# Exponential loss of atomic corrugation with tip height

## The setting and the claim

A crystal with a periodic surface lies below the plane $z=0$, with vacuum above it. The position along the surface is $\mathbf s=(x,y)$, and $z$ is the height of the tip of a scanning tunnelling microscope. Both derivations start from four premises.

**Flat barrier.** For $z\ge0$, independent electrons of mass $m_e$ move in a constant potential that lies $\phi>0$ above the Fermi level and is undisturbed by the tip. A state at the Fermi level then obeys

$$\nabla^2\psi=\kappa^2\psi,\qquad \kappa=\frac{\sqrt{2m_e\phi}}{\hbar}.\tag{1}$$

We take $\psi$ to be bounded in the vacuum and continuous down to $z=0$.

**Periodicity.** The states $\psi_\nu$ are Bloch states of the surface lattice. The Fermi-level density is $\rho=\sum_\nu|\psi_\nu|^2$, where $\sum_\nu$ stands for a sum or integral over the states at the Fermi level, with non-negative weights. Writing $\langle\cdots\rangle$ for the average over a surface cell, we define its components by

$$\rho(\mathbf s,z)=\sum_{\mathbf G}\rho_{\mathbf G}(z)\,e^{i\mathbf G\cdot\mathbf s},\qquad \rho_{\mathbf G}(z)=\langle\rho\,e^{-i\mathbf G\cdot\mathbf s}\rangle.\tag{2}$$

Here $\mathbf G$ runs over the reciprocal lattice, $G=|\mathbf G|$, and $\rho_0$ is the uniform part.

**Finite weight.** The mean density on the reference plane, $M=\rho_0(0)$, is finite.

**Zone-centre states.** Lateral wave vectors near zero carry weight at the Fermi level. Each route will give this premise a precise form.

The claim is that, for $\mathbf G\ne0$ and all sufficiently large $z$,

$$\frac{|\rho_{\mathbf G}(z)|}{\rho_0(z)}\le C\,z\,e^{-\beta z},\qquad \beta=2(K-\kappa),\qquad K=\sqrt{\kappa^2+\frac{G^2}{4}},\tag{3}$$

with $C$ independent of $z$. To bound this ratio from above, each route needs an upper bound on the numerator and a lower bound on the denominator.

## Route 1: plane waves and the triangle inequality

### Continue each plane wave into the vacuum

A Bloch state with lateral wave vector $\mathbf k_\nu$ contains the wave vectors $\mathbf q=\mathbf k_\nu+\mathbf g$, where $\mathbf g$ runs over the reciprocal lattice.

> **Stop and predict.** Insert a wave $u(z)e^{i\mathbf q\cdot\mathbf s}$ into (1). Does lateral oscillation make it decay faster or more slowly?

The lateral derivatives give $-q^2$, so $u''=(\kappa^2+q^2)u$. Boundedness removes the growing solution, which leaves

$$\psi_\nu=\sum_{\mathbf q}a_\nu(\mathbf q)\,e^{i\mathbf q\cdot\mathbf s-\kappa_{\mathbf q}z},\qquad \kappa_{\mathbf q}=\sqrt{\kappa^2+q^2}.\tag{4}$$

Lateral oscillation makes a wave decay faster. The coefficients $a_\nu(\mathbf q)$ are fixed by the values of the state on $z=0$.

Multiply (4) by its complex conjugate and take the average in (2). A product of two waves survives when their wave vectors differ by $\mathbf G$:

$$\rho_{\mathbf G}(z)=\sum_\nu\sum_{\mathbf q}a_\nu(\mathbf q+\mathbf G)\,a_\nu^*(\mathbf q)\,e^{-(\kappa_{\mathbf q+\mathbf G}+\kappa_{\mathbf q})z}.\tag{5}$$

Each pair decays at the sum of the rates of its two members.

### Find the slowest pair

> **Stop and predict.** The wave with $\mathbf q=0$ decays most slowly. Is the slowest pair therefore $(0,\mathbf G)$, or is it better to share $\mathbf G$ between the two waves?

Each rate is the length of a three-dimensional vector: $\kappa_{\mathbf q+\mathbf G}$ is the length of $(\mathbf q+\mathbf G,\kappa)$, and $\kappa_{\mathbf q}$ is the length of $(-\mathbf q,\kappa)$. The sum of these vectors is $(\mathbf G,2\kappa)$, whatever $\mathbf q$ is. The triangle inequality gives

$$\kappa_{\mathbf q+\mathbf G}+\kappa_{\mathbf q}\ge\sqrt{G^2+4\kappa^2}=2\mathit{K}.\tag{6}$$

Equality requires parallel vectors. Their third components are equal, so the vectors must then be equal, which means $\mathbf q=-\mathbf G/2$. The slowest pair is thus $(-\mathbf G/2,\mathbf G/2)$, and the pair $(0,\mathbf G)$ decays strictly faster. Equal sharing is the origin of the term $G^2/4$ in (3).

### Bound the whole sum

By (6), no exponential in (5) exceeds $e^{-2Kz}$. For the coefficients use

$$|a_\nu(\mathbf q+\mathbf G)\,a_\nu^*(\mathbf q)|\le\tfrac12|a_\nu(\mathbf q+\mathbf G)|^2+\tfrac12|a_\nu(\mathbf q)|^2.$$

A shift by $\mathbf G$ maps the wave vectors of a Bloch state onto themselves, so the two terms on the right have the same sum. Together they give $\sum_\nu\sum_{\mathbf q}|a_\nu(\mathbf q)|^2$, which is $M$ by (5) at $\mathbf G=0$ and $z=0$. Hence

$$|\rho_{\mathbf G}(z)|\le M\,e^{-2Kz}.\tag{7}$$

### Bound the uniform part from below

At $\mathbf G=0$ every term of (5) is non-negative. Collect the terms by wave vector into a spectral weight,

$$W(\mathbf q)=(2\pi)^2\sum_\nu\sum_{\mathbf q'}|a_\nu(\mathbf q')|^2\,\delta(\mathbf q-\mathbf q'),$$

so that

$$\rho_0(z)=\int\frac{d^2q}{(2\pi)^2}\,W(\mathbf q)\,e^{-2\kappa_{\mathbf q}z}.\tag{8}$$

The zone-centre premise of this route is that $W\ge W_c>0$ on some disc $q\le q_c$ of non-zero radius.

> **Stop and predict.** As $z$ grows, the exponential in (8) selects a shrinking patch around $\mathbf q=0$. What power of $z$ will multiply $e^{-2\kappa z}$?

Keep the disc and drop the non-negative remainder. Change the variable to $\lambda=\kappa_{\mathbf q}$, for which $q\,dq=\lambda\,d\lambda\ge\kappa\,d\lambda$. With $\kappa_c=\sqrt{\kappa^2+q_c^2}$,

$$\rho_0\ge\frac{W_c\kappa}{2\pi}\int_\kappa^{\kappa_c}e^{-2\lambda z}\,d\lambda=\frac{W_c\kappa}{4\pi z}\,e^{-2\kappa z}\left[1-e^{-2(\kappa_c-\kappa)z}\right].\tag{9}$$

The power is $1/z$. The bracket is at least $1/2$ once $z\ge z_c=\ln2/[2(\kappa_c-\kappa)]$. Dividing (7) by (9) gives

$$\frac{|\rho_{\mathbf G}|}{\rho_0}\le\frac{8\pi M}{W_c\kappa}\,z\,e^{-2(K-\kappa)z}\qquad(z\ge z_c),\tag{10}$$

which is the claim (3).

## Route 2: Gaussian blurring in real space

This route leaves the states in real space and starts again from (1) and (2). It uses the standard integral, for $A,B>0$,

$$\int_0^\infty t^{-3/2}e^{-A/t-Bt}\,dt=\sqrt{\frac\pi A}\,e^{-2\sqrt{AB}},\tag{11}$$

and the result of applying $-\partial/\partial A$ to it,

$$\int_0^\infty t^{-5/2}e^{-A/t-Bt}\,dt=\frac12\sqrt{\frac{\pi}{A^3}}\left(1+2\sqrt{AB}\right)e^{-2\sqrt{AB}}.\tag{12}$$

### Build the kernel that carries a state upward

Let $t>0$ be a parameter with the dimension of an area, and define

$$H(\mathbf s,t)=\frac{e^{-s^2/4t}}{4\pi t},\qquad f(z,t)=\frac{z}{\sqrt{4\pi}\,t^{3/2}}\,e^{-z^2/4t-\kappa^2t}.$$

The Gaussian $H$ has unit integral over the plane. Differentiation shows that $\partial_tH=\nabla_s^2H$ and $\partial_tf=\partial_z^2f-\kappa^2f$.

> **Stop and predict.** Apply $\nabla^2-\kappa^2$ to the product $fH$. What happens when you then integrate over all $t$?

The result is $H\,\partial_tf+f\,\partial_tH=\partial_t(fH)$. For $z>0$ the product $fH$ vanishes at both ends of the range of $t$, so its integral solves (1). By (12), with $r=\sqrt{s^2+z^2}$, this solution is

$$P(\mathbf s,z)=\int_0^\infty fH\,dt=\frac{z\,(1+\kappa r)}{2\pi r^3}\,e^{-\kappa r}.\tag{13}$$

It is positive, and by (11) its integral over the plane is $\int_0^\infty f\,dt=e^{-\kappa z}$. As $z\to0$ this integral tends to 1, while the part outside any disc around the origin tends to zero. Therefore

$$\psi(\mathbf s,z)=\int d^2s'\,P(\mathbf s-\mathbf s',z)\,\psi(\mathbf s',0)\tag{14}$$

solves (1) with the required boundary values. By the maximum principle, a bounded solution of (1) in the half-space is determined by those values. The state at height $z$ is thus a weighted superposition of Gaussian blurrings of the state at $z=0$.

### Carry the density upward

The density contains $\psi$ twice, so it involves two points of the reference plane. Define the coherence function

$$\Gamma(\mathbf s_1,\mathbf s_2)=\sum_\nu\psi_\nu(\mathbf s_1,0)\,\psi_\nu^*(\mathbf s_2,0).$$

Moving both points by one lattice vector leaves it unchanged, because the Bloch phases cancel. It is therefore periodic in the midpoint $\mathbf X=(\mathbf s_1+\mathbf s_2)/2$ at fixed separation $\mathbf d=\mathbf s_1-\mathbf s_2$. Averaging over $\mathbf X$, put

$$\Gamma_{\mathbf G}(\mathbf d)=\left\langle\Gamma(\mathbf X+\mathbf d/2,\mathbf X-\mathbf d/2)\,e^{-i\mathbf G\cdot\mathbf X}\right\rangle.$$

Since $|\Gamma|\le\frac12[\rho(\mathbf s_1,0)+\rho(\mathbf s_2,0)]$, the average obeys $|\Gamma_{\mathbf G}|\le M$.

Insert (14) twice into $\rho$, set $\mathbf u=\mathbf s-\mathbf X$, and take the component defined in (2):

$$\rho_{\mathbf G}(z)=\int d^2d\;\Gamma_{\mathbf G}(\mathbf d)\,Q_{\mathbf G}(\mathbf d,z),\tag{15}$$

$$Q_{\mathbf G}(\mathbf d,z)=\int d^2u\,P(\mathbf u-\mathbf d/2,z)\,P(\mathbf u+\mathbf d/2,z)\,e^{-i\mathbf G\cdot\mathbf u}.$$

> **Stop and predict.** Each $P$ supplies a Gaussian, one with parameter $t_1$ and one with $t_2$. Is their product wider or narrower than its factors? How strongly does it damp a modulation of wave number $G$?

Completing the square gives

$$H(\mathbf u-\mathbf d/2,t_1)\,H(\mathbf u+\mathbf d/2,t_2)=H(\mathbf d,T)\,H(\mathbf u-\mathbf u_0,\tau),$$

where

$$T=t_1+t_2,\qquad \tau=\frac{t_1t_2}{T},\qquad \mathbf u_0=\frac{t_2-t_1}{T}\,\frac{\mathbf d}{2}.$$

The product is narrower in $\mathbf u$, since $\tau$ is smaller than both $t_1$ and $t_2$. The integral over $\mathbf u$ turns the last Gaussian into $e^{-G^2\tau}$ times the phase $e^{-i\mathbf G\cdot\mathbf u_0}$.

Now take absolute values in (15). The phase drops out, $|\Gamma_{\mathbf G}|$ is at most $M$, and $H(\mathbf d,T)$ integrates to 1 over $\mathbf d$. What remains is

$$|\rho_{\mathbf G}|\le MJ,\qquad J=\int_0^\infty\!\!\int_0^\infty f(z,t_1)\,f(z,t_2)\,e^{-G^2\tau}\,dt_1\,dt_2.\tag{16}$$

### Find the best compromise

Because $1/t_1+1/t_2=1/\tau$, the integrand of $J$ contains $e^{-\mathcal E}$ with

$$\mathcal E=\frac{z^2}{4\tau}+\kappa^2T+G^2\tau.$$

> **Stop and predict.** A small $\tau$ is penalised by the first term, and a large $\tau$ by the other two. What is the smallest value of $\mathcal E$? Start by finding the smallest $T$ at fixed $\tau$.

Put $v=(t_1-t_2)/\sqrt T$, so that $T=4\tau+v^2$. Then

$$\mathcal E=\frac{z^2}{4\tau}+4\tau K^2+\kappa^2v^2.$$

The minimum lies at $v=0$ and $\tau=z/(4\mathit{K})$, and its value is $2Kz$.

To obtain the prefactor, integrate over $\tau>0$ and all real $v$, which cover the quadrant of $t_1$ and $t_2$ once. The Jacobian gives $dt_1\,dt_2=2\sqrt T\,d\tau\,dv$, and the prefactors of the two functions $f$ multiply to $z^2/[4\pi(T\tau)^{3/2}]$. Hence

$$J=\frac{z^2}{2\pi}\int_0^\infty\frac{d\tau}{\tau^{3/2}}\,e^{-z^2/4\tau-4\tau K^2}\int_{-\infty}^\infty\frac{e^{-\kappa^2v^2}}{4\tau+v^2}\,dv.$$

Replacing $4\tau+v^2$ by $4\tau$ bounds the inner integral by $\sqrt\pi/(4\kappa\tau)$. The remaining integral is (12) with $A=z^2/4$ and $B=4\mathit{K}^2$, and so

$$|\rho_{\mathbf G}(z)|\le M\,\frac{1+2Kz}{2\kappa z}\,e^{-2Kz}.\tag{17}$$

### Evaluate the uniform part

> **Stop and predict.** At $\mathbf G=0$, the function $Q_0$ is the convolution of $P$ with itself. Can you name it without doing an integral?

Use (14) to carry the boundary values $P(\mathbf s,z)$ upward by a further distance $z$. By uniqueness the result is $P(\mathbf s,2z)$. Since $P$ is even in $\mathbf s$, this says that $Q_0(\mathbf d,z)=P(\mathbf d,2z)$, and (15) becomes

$$\rho_0(z)=\int d^2d\;\Gamma_0(\mathbf d)\,P(\mathbf d,2z).$$

The zone-centre premise of this route is that $\Gamma_0$ is absolutely integrable and that

$$S=\int\Gamma_0(\mathbf d)\,d^2d>0.$$

By (13), the ratio $P(\mathbf d,2z)/P(0,2z)$ lies between 0 and 1. It tends to 1 at fixed $\mathbf d$ as $z\to\infty$, because $\sqrt{d^2+4z^2}-2z\to0$. The dominated convergence theorem then gives

$$\rho_0(z)\sim S\,P(0,2z)=S\,\frac{1+2\kappa z}{8\pi z^2}\,e^{-2\kappa z},\tag{18}$$

where $\sim$ means that the ratio of the two sides tends to 1.

For sufficiently large $z$, therefore, $\rho_0$ exceeds half the right side of (18). Divide (17) by that half and use $(1+2Kz)/(1+2\kappa z)\le K/\kappa$:

$$\frac{|\rho_{\mathbf G}|}{\rho_0}\le\frac{8\pi MK}{S\kappa^2}\,z\,e^{-2(K-\kappa)z}.\tag{19}$$

This is again the claim (3), with the same exponent as (10).

## What each route assumes

Both routes use the flat barrier, the first to obtain the rates in (4) and the second to obtain the kernel (13). Both use the finite weight $M$ to bound the numerator. Neither specifies the potential inside the crystal, which enters through the coefficients $a_\nu$ or the function $\Gamma$. It can therefore change $C$ and the height from which the bound holds, while $\beta$ is fixed by $\phi$ and $G$.

| | Route 1 | Route 2 |
|---|---|---|
| Form of periodicity | Each state is a Bloch sum | $\Gamma$ is unchanged by a common lattice translation |
| Control of the numerator | Triangle inequality for wave vectors | Positive Gaussian weights and $T\ge4\tau$ |
| Zone-centre premise | $W\ge W_c>0$ on a disc | $\Gamma_0$ absolutely integrable, $S>0$ |
| Result for $\rho_0$ | Lower bound (9) | Asymptotic form (18) |

> **Stop and predict.** Are the two zone-centre premises equivalent? Insert (4) into the definition of $\Gamma_0$.

The cell average removes products of unequal wave vectors and leaves

$$\Gamma_0(\mathbf d)=\int\frac{d^2q}{(2\pi)^2}\,W(\mathbf q)\,e^{i\mathbf q\cdot\mathbf d}.$$

Thus $W$ is the Fourier transform of $\Gamma_0$. Under the premise of Route 2, $W$ is continuous and $W(0)=S>0$, so $W\ge S/2$ on some disc. The premise of Route 2 therefore implies that of Route 1.

The converse is false. A weight that is constant on a disc and zero outside satisfies Route 1, but it is discontinuous, so its $\Gamma_0$ cannot be absolutely integrable. Route 2 assumes more about the uniform part and in return determines its asymptotic form.

> **Stop and predict.** The numerator bounds (7) and (17) did not use zone-centre states. Does the bound on the ratio survive without them?

Take $\mathbf G$ along $x$ and let the Fermi level hold the single standing wave $\psi=\cos(Gx/2)\,e^{-Kz}$, which solves (1). Its density is

$$\rho=\tfrac12(1+\cos Gx)\,e^{-2Kz},$$

so $\rho_{\mathbf G}/\rho_0=1/2$ at every height. The zone-centre premise cannot be dropped: the loss of contrast in (3) comes from a uniform part that outlasts the modulated part.

## From density to corrugation

Adopt the Tersoff–Hamann model, in which an s-wave tip at low bias and low temperature draws a current proportional to $\rho$ at its centre. At constant current the tip follows a contour of constant $\rho$.

The components $\pm\mathbf G$ add $2|\rho_{\mathbf G}|\cos(\mathbf G\cdot\mathbf s+\theta)$ to the density, where $\theta$ is the phase of $\rho_{\mathbf G}$. To first order in the non-uniform part, they displace the contour by this amount divided by $|d\rho_0/dz|$. Differentiating (8) and using $\kappa_{\mathbf q}\ge\kappa$ gives $|d\rho_0/dz|\ge2\kappa\rho_0$. To this order the peak-to-valley corrugation of the harmonic obeys

$$\Delta_{\mathbf G}=\frac{4|\rho_{\mathbf G}|}{|d\rho_0/dz|}\le\frac2\kappa\,\frac{|\rho_{\mathbf G}|}{\rho_0},\tag{20}$$

so it inherits the exponential bound (3).

## Worked example: a gold contact with a (110) 2×1 surface

### The rates

Take the period of the Au(110) 2×1 surface as given, $L=$ 0.82 nm, with $\mathbf G$ along $x$ and $G=2\pi/L$. The barrier height is an assumed parameter, which we set equal to the compiled work function of a different face, Au(111): 5.33 eV (Patra 2017). The numbers below are therefore those of a model. Equations (1) and (3) give $\kappa=$ 11.8 nm⁻¹ and $K=$ 12.4 nm⁻¹.

> **Stop and predict.** The second harmonic has half the period. Is its rate $\beta$ twice as large, four times as large, or in between?

Since $K^2-\kappa^2=G^2/4$, the rate can be written as

$$\beta=\frac{G^2}{2(K+\kappa)}.$$

Doubling $G$ quadruples the numerator, while the denominator grows but less than doubles. The answer lies in between, and here the factor is 3.74.

| Harmonic | Wave number (nm⁻¹) | $\beta$ (nm⁻¹) | Halving distance $\ln2/\beta$ (nm) |
|---|---|---|---|
| First | 7.66 | 1.21 | 0.573 |
| Second | 15.3 | 4.53 | 0.153 |

For the first harmonic, the pair $(0,\mathbf G)$ alone would give the larger relative rate $\kappa_{\mathbf G}-\kappa=$ 2.27 nm⁻¹.

Compared with this rate of the pair $(0,\mathbf G)$, the rate $\beta$ of the slowest pair is smaller at every $G>0$, by a factor that approaches 2 at small $G$, as the plot shows for fixed $\kappa=$ 11.8 nm⁻¹. The parabola $G^2/(4\kappa)$, obtained by putting $K\approx\kappa$ in the denominator of $\beta$, is close to $\beta$ at the first harmonic but lies visibly above it at the second and beyond.

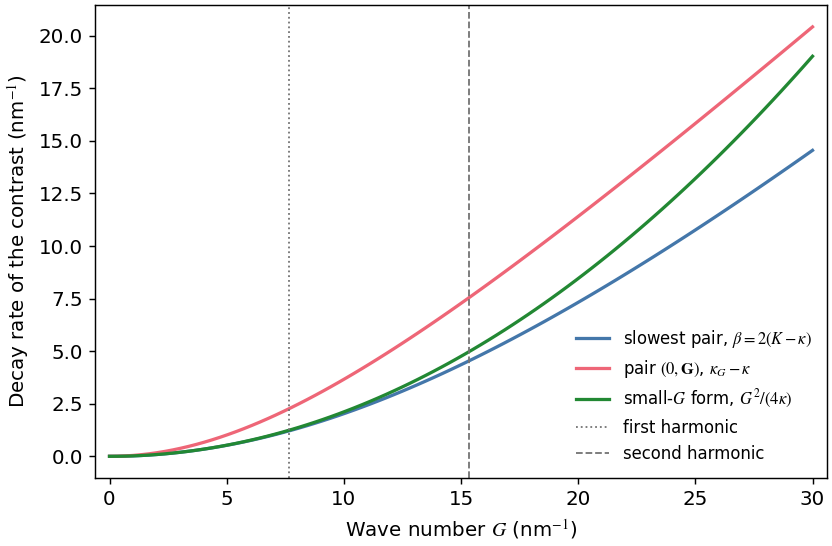

### A set of states that attains the rate

Let the model states on $z=0$ be $(1+\eta\cos Gx)\,e^{i\mathbf p\cdot\mathbf s}$, with $\mathbf p$ running over the whole plane and with weight $e^{-\kappa_{\mathbf p}h}\,d^2p/(2\pi)^2$. A common normalisation cancels from all ratios. We assume a modulation $\eta=$ 0.2 and a length $h=$ 0.1 nm.

Each state contains the wave $\mathbf p$ with amplitude 1 and the waves $\mathbf p\pm\mathbf G$ with amplitude $\eta/2$. Comparing (4) with (14) for a single plane wave shows that $e^{-\kappa_{\mathbf p}z}$ is the Fourier transform of $P$. The convolution theorem then gives, with the Bessel function $J_0$,

$$I(z_1,z_2)\equiv\int\frac{d^2p}{(2\pi)^2}\,e^{-\kappa_{\mathbf p}z_1-\kappa_{\mathbf p+\mathbf G}z_2}=2\pi\int_0^\infty s\,J_0(Gs)\,P(s,z_1)\,P(s,z_2)\,ds.$$

The two side waves contribute equally to (5), by the symmetry $\mathbf p\to-\mathbf p$, so

$$\rho_{\mathbf G}=\eta\,I(z+h,z),\qquad \rho_0=P(0,2z+h)+\tfrac12\eta^2I(h,2z).\tag{21}$$

The averaged coherence function is $\Gamma_0=(1+\frac12\eta^2\cos Gd_x)\,P(\mathbf d,h)$. It is absolutely integrable, with $S=e^{-\kappa h}+\frac12\eta^2e^{-\kappa_{\mathbf G}h}>0$, so the premises of both routes hold.

> **Stop and predict.** This model has weight at the slowest pair. Will the factor $z$ of the bound (3) appear in its actual ratio?

Put $\mathbf p=-\mathbf G/2+\boldsymbol\delta$ and expand to second order:

$$\kappa_{\mathbf p}+\kappa_{\mathbf p+\mathbf G}=2\mathit{K}+\frac{\kappa^2}{K^3}\,\delta_x^2+\frac{\delta_y^2}{K}+\dots$$

In Laplace's method the Gaussian integral over $\boldsymbol\delta$ is $\pi K^2/(\kappa z)$, and the weight at the minimum is $e^{-Kh}$. Hence $\rho_{\mathbf G}\sim\eta K^2e^{-Kh}e^{-2Kz}/(4\pi\kappa z)$. By (18), $\rho_0\sim S\kappa\,e^{-2\kappa z}/(4\pi z)$. The two factors $1/z$ cancel:

$$\frac{\rho_{\mathbf G}}{\rho_0}\sim R\,e^{-\beta z},\qquad R=\frac{\eta K^2e^{-Kh}}{\kappa^2S}.\tag{22}$$

Here $R=$ 0.205. The factor $z$ is absent, but the exponent is attained, so no larger rate than $\beta$ can hold for all surfaces that satisfy the premises. Numerical integration of (21) gives the following values.

| $z$ (nm) | $\rho_{\mathbf G}/\rho_0$ from (21) | $Re^{-\beta z}$ | Bound (20) on $\Delta_{\mathbf G}$ (pm) |
|---|---|---|---|
| 0.5 | 0.111 | 0.112 | 18.7 |
| 1.0 | 0.0607 | 0.0611 | 10.3 |
| 2.0 | 0.0181 | 0.0182 | 3.07 |

> **Stop and predict.** Delete from the model every state with $p>p_c$, where $0<p_c<G/2$. Does the contrast still decay at the rate $\beta$?

The integral for $\rho_{\mathbf G}$ now runs over a closed disc that excludes $-\mathbf G/2$. By the condition for equality in (6), the minimum of $\kappa_{\mathbf p}+\kappa_{\mathbf p+\mathbf G}$ on this disc is strictly greater than $2\mathit{K}$. The zone-centre states remain, so the lower bound (9) still holds. The contrast therefore decays at a rate strictly greater than $\beta$, as the inequality (3) allows.